The Adam–Gibbs relation and the Vogel–Fulcher–Tammann law by two routes

1. Conventions and the common input

I consider a supercooled liquid at fixed pressure, in internal equilibrium at temperature T and kept from crystallising. It consists of equivalent units; in the model melt of section 5 a unit is one SiO₂ formula unit. Entropies and heat capacities are counted per unit, and k_B is Boltzmann's constant. I define the configurational entropy s_c by counting: a region of z units has exp(z s_c/k_B) distinct amorphous arrangements, with the vibrations about each left out of the count. The relaxation time τ is the mean time in which a region leaves its arrangement for another.

The first statement to be derived is the Adam–Gibbs relation,

τ = τ₀ exp(B), B = A/(T s_c), (1)

with a constant time τ₀ and a constant energy A. The second is the Vogel–Fulcher–Tammann (VFT) law,

ln(τ/τ₀) = D T₀/(T − T₀), (2)

with a constant temperature T₀ and a pure number D. Passing to the molar entropy S_c = N_A s_c multiplies A by Avogadro's constant N_A and leaves the form of (1) unchanged.

Both routes share one thermodynamic premise. The configurational heat capacity is ΔC_p = T(∂s_c/∂T)_p = K/T, with K a constant energy, and s_c vanishes at a Kauzmann temperature T_K > 0. Integrating ∂s_c/∂T = K/T² upward from T_K gives, for T > T_K,

s_c = K(1/T_K − 1/T) = s_∞(1 − T_K/T), s_∞ = K/T_K. (3)

The product that enters (1) is therefore linear in temperature:

T s_c = K(T − T_K)/T_K. (4)

2. First route: counting cooperative regions

I divide the liquid into weakly coupled regions, each of which uses the rest as a bath at fixed temperature and pressure. Let Q(z) be the isothermal–isobaric partition function of a region of z units, and Q′(z) the same sum restricted to the states from which a rearrangement can proceed. I take both Gibbs energies to be extensive:

−k_B T ln Q = zμ, −k_B T ln Q′ = zμ′.

The restricted sum is the smaller one, so Δμ = μ′ − μ is positive. I take Δμ to be independent of z and T. The probability of finding the region ready to rearrange is then

P(z) = Q′/Q = exp(−zδ), δ = Δμ/(k_B T). (5)

A region can rearrange only if it has a second arrangement to go to. I therefore require exp(z s_c/k_B) ≥ 2, which means that the entropy z s_c of the region must reach s* = k_B ln 2. The smallest admissible size is

z* = s*/s_c. (6)

I treat z* as a continuous variable and let the sizes z*, z* + 1, z* + 2, … act as independent channels. Each is tried with the same constant frequency 1/τ₀ and succeeds with the probability (5). The rates of independent channels add, and their sum over j = 0, 1, 2, … is a geometric series:

1/τ = (1/τ₀) Σ_j exp[−(z* + j)δ] = exp(−z*δ)/[τ₀(1 − exp(−δ))].

By (6) the exponent is z*δ = s*Δμ/(k_B T s_c). Hence

τ = τ₀ [1 − exp(−δ)] exp[A/(T s_c)], A = s*Δμ/k_B. (7)

The first bracket is the share of the total rate carried by the smallest region. Replacing it by 1 changes τ by the fraction exp(−δ) of the new value, so for Δμ ≫ k_B T equation (7) becomes the Adam–Gibbs relation (1).

Now I insert (4) into the exponent:

ln(τ/τ₀) = A T_K/[K(T − T_K)].

This is the VFT law (2), with

T₀ = T_K, D = A/K = s*Δμ/(k_B K). (8)

The step from (1) to (2) involves no further approximation. On this route the divergence at T₀ is that of the cooperative size, z* = (s*/s_∞) T/(T − T_K), while the cost per unit stays fixed.

3. Second route: first passage of an entropic droplet

Here I impose no smallest size and no fixed cost per unit. I follow in time a droplet of N units that is released from its original arrangement while its surroundings keep theirs. All arrangements are taken to have the same free energy. Since the droplet has exp(N s_c/k_B) of them at its disposal, its release lowers the free energy by N T s_c.

Against this gain stands the mismatch with the surroundings. I model the mismatch energy as a sum of N independent terms fξ, with f a constant force and ξ a harmonic displacement of stiffness κ, one for each unit. Classical equipartition gives ⟨ξ²⟩ = k_B T/κ, so the sum has the variance N ε k_B T, where ε = f²/κ is a constant energy. I postulate that the free-energy cost of the mismatch equals the root-mean-square value of this sum. The droplet then has the free energy

F(N) = √(ε k_B T N) − N T s_c. (9)

With y = √N, g = √(ε/(k_B T)) and σ = s_c/k_B, the reduced free energy u = F/(k_B T) is an inverted parabola:

u(y) = g y − σ y² = g²/(4σ) − σ(y − y‡)², y‡ = g/(2σ).

Its height is g²/(4σ) = ε/(4T s_c). This has the form of B in (1), and the critical size N‡ = y‡² follows with it:

B = A/(T s_c), A = ε/4, N‡ = B/σ. (10)

To turn the barrier into a time I need dynamics. I let y perform overdamped diffusion in the potential u(y), with a constant diffusion coefficient Γ, which has the dimension of a rate. The point y = 0 reflects. The rearrangement counts as complete at y = 2y‡, where u has returned to zero, so that point absorbs. The mean first-passage time θ(y) from a starting point y obeys the backward Smoluchowski equation, with primes on θ denoting derivatives:

Γ exp(u) d/dy[exp(−u) θ′] = −1, θ′(0) = 0, θ(2y‡) = 0.

One integration from the reflecting end gives

θ′(y) = −(1/Γ) exp[u(y)] ∫ from 0 to y of exp[−u(w)] dw.

A second integration, up to the absorbing end, gives τ = θ(0). I substitute y = y‡(1 + v), which turns u into B(1 − v²), and likewise w = y‡(1 + η):

τ = (N‡/Γ) ∫ from −1 to 1 of dv exp(−Bv²) ∫ from −1 to v of dη exp(Bη²).

I split the inner integral at η = 0. The piece from 0 to v is odd in v, so it drops out against the even weight exp(−Bv²). The piece from −1 to 0 does not depend on v, and the double integral factorises:

τ = (N‡/Γ) √(π/B) erf(√B) I(B) exp(B), (11)

I(B) = ∫ from 0 to 1 of exp[−B(1 − v²)] dv.

For a high barrier I put t = B(1 − v²) and expand the root by Watson's lemma:

I(B) = (1/(2B)) ∫ from 0 to B of exp(−t)(1 − t/B)^(−1/2) dt = (1/(2B))[1 + 1/(2B) + O(1/B²)].

The error function differs from 1 by less than exp(−B). Using N‡ = B/σ and 1/σ = k_B T B/A, I obtain

τ = τ_p exp(B) [1 + 1/(2B) + O(1/B²)], τ_p = √π k_B T √B/(2ΓA). (12)

I define τ₀ as the value of τ_p at a reference temperature T_r, where the barrier is B_r. Then

ln(τ/τ₀) = B + ln(T/T_r) + (1/2) ln(B/B_r) + O(1/B). (13)

As T approaches T_K, B diverges and the ratio of the remaining terms to B tends to zero. The leading term is the Adam–Gibbs relation (1). Inserting (4) into (10) gives B = (ε/4) T_K/[K(T − T_K)], which is the VFT law (2) with

T₀ = T_K, D = A/K = (ε/4)/K. (14)

4. Fragility and the Arrhenius limit

I define the glass temperature T_g by τ(T_g) = τ_g in (2), with the convention τ_g = 100 s. The fragility m is the slope of log₁₀ τ against x = T_g/T at x = 1. With m₀ = log₁₀(τ_g/τ₀) and r = T₀/T_g, the definition of T_g gives

D = m₀ ln 10 · (1 − r)/r, (15)

and (2) becomes

log₁₀(τ/τ₀) = m₀(1 − r)x/(1 − rx). (16)

The derivative with respect to x is m₀(1 − r)/(1 − rx)². At x = 1 this gives

m = log₁₀(τ_g/τ₀)/(1 − T₀/T_g) = m₀ + m₀² ln 10/D, (17)

where the second form uses (15). So m exceeds m₀ and approaches it as D grows.

The apparent activation energy E = k_B d(ln τ)/d(1/T) follows from (2):

E = E_∞/(1 − T₀/T)², E_∞ = k_B D T₀ = k_B A/s_∞. (18)

I take the Arrhenius limit as T_K → 0 at fixed A and s_∞. Then K = s_∞T_K vanishes, D diverges with D T₀ fixed, and τ = τ₀ exp[E_∞/(k_B T)]. On both routes the activation free energy, z*Δμ or F(N‡), equals k_B A/s_c, and it becomes constant because s_c does.

To measure the distance from this limit I subtract (16) from the Arrhenius line m₀x, which has the same values at x = 0 and x = 1. The gap is m₀ r x(1 − x)/(1 − rx). Its derivative vanishes where 1 − 2x + rx² = 0, that is at x = 1/(1 + b) with b = √(1 − r). The largest gap, in decades of τ, is

Δ = m₀(1 − b)/(1 + b), (19)

which tends to m₀r/4 for small r.

5. A model SiO₂ melt near the Arrhenius limit

I assume T_g = 1500 K, T_K = 300 K, K/k_B = 75 K and τ₀ = 10⁻¹⁴ s. These are parameters of a model network melt, and the results below belong to that model.

Equations (15) and (17) give D = 147 and m = 20.0, against the Arrhenius value m₀ = 16.0. The apparent activation energy rises from E_∞ = 3.81 eV in the high-temperature limit to 5.95 eV at T_g. The largest gap (19) is 0.89 decades and lies at 2842 K.

Both routes must have A = DK = 0.952 eV. On the first this means Δμ = 1.37 eV. On the second it means ε = 3.81 eV, and the choice T_r = T_g fixes Γ = 7.30 × 10¹³ s⁻¹. In the table τ is the VFT value (2), τ₁ is the full sum (7), and τ₂ is the full first-passage time (11).

T (K) | s_c/k_B | z* | N‡ | τ (s) | τ₁/τ | τ₂/τ
1500 | 0.200 | 3.47 | 184 | 100 | 0.99998 | 1.01
2000 | 0.212 | 3.26 | 122 | 0.00197 | 0.99966 | 1.14
3000 | 0.225 | 3.08 | 72.8 | 1.29 × 10⁻⁷ | 0.99508 | 1.38

Between the first and last rows τ falls by 8.9 decades. In all three rows τ₁ is within one percent of τ, and τ₂ is within a factor 3/2 of it. The two logarithms in (13) add [1/(2(1 − r)) − 1]/ln 10 = −0.16 to the slope at T_g, which in magnitude is less than one percent of m.

Compared with the VFT law (2), the full times τ₁ and τ₂ of the two routes follow almost the same curve in the plot of log₁₀(τ/τ₀) against x = T_g/T, drawn for the model melt with T_g = 1500 K and T_K = 300 K. All three sag below the Arrhenius line m₀x at intermediate x, the VFT curve by at most 0.89 decades, at x = 0.53. They separate toward high temperature, where δ and B are no longer large, with τ₁ below the VFT value and τ₂ above it.

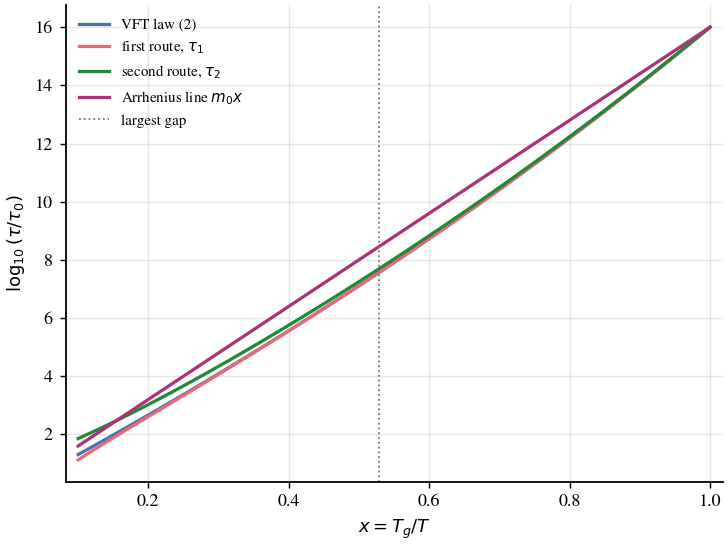

6. What each route assumes

The first route assumes independent regions, an activation cost proportional to their size with constant Δμ, a constant threshold entropy s*, and one attempt frequency for all sizes. It needs Δμ ≫ k_B T for a constant prefactor. It also needs z* to be continuous: rounding z* up to a whole number would add between 0 and δ to the exponent, and in the model δ = 10.6 at T_g. The factor 1/s_c comes from the counting condition (6), and the factor 1/T from the Boltzmann weight (5).

The second route assumes arrangements of equal free energy, a single diffusing coordinate with constant Γ, a high barrier B ≫ 1, and the mismatch postulate in (9). To see what that postulate does, I replace the cost by γN^α with 0 < α < 1. The maximum of γN^α − N T s_c then lies at

N‡ = [αγ/(T s_c)]^(1/(1 − α)),

and its height is

F‡ = (1 − α)γ [αγ/(T s_c)]^(α/(1 − α)).

The barrier is inversely proportional to s_c only for α = 1/2. A cost proportional to the surface of a compact droplet has α = 2/3 and gives F‡ = 4γ³/[27(T s_c)²], so that by (4) the exponent has a double pole at T_K in place of the simple pole of (2). The square root in (9) thus supplies the power of s_c, and γ² = ε k_B T makes A constant.

The routes agree on ln τ to leading order in B but attach different sizes to a rearrangement. By (6) and (10), z* varies as 1/s_c and N‡ as 1/(T s_c²); in the model N‡/z* = 53.2 at T_g. The law (2) fixes neither size. Multiplying A and K by a common factor at fixed T_K leaves D and T₀ unchanged and divides both z* and N‡ by that factor.

Both routes assume internal equilibrium at T > T_K and the heat capacity ΔC_p = K/T. Given (1), this heat capacity is also necessary for (2) with the same τ₀. Equating the two exponents gives s_c = (A/D)(1/T₀ − 1/T), which vanishes at T₀, and differentiating gives ΔC_p = A/(DT). Under the Adam–Gibbs relation, the VFT law is therefore equivalent to ΔC_p = K/T with K = A/D and T_K = T₀.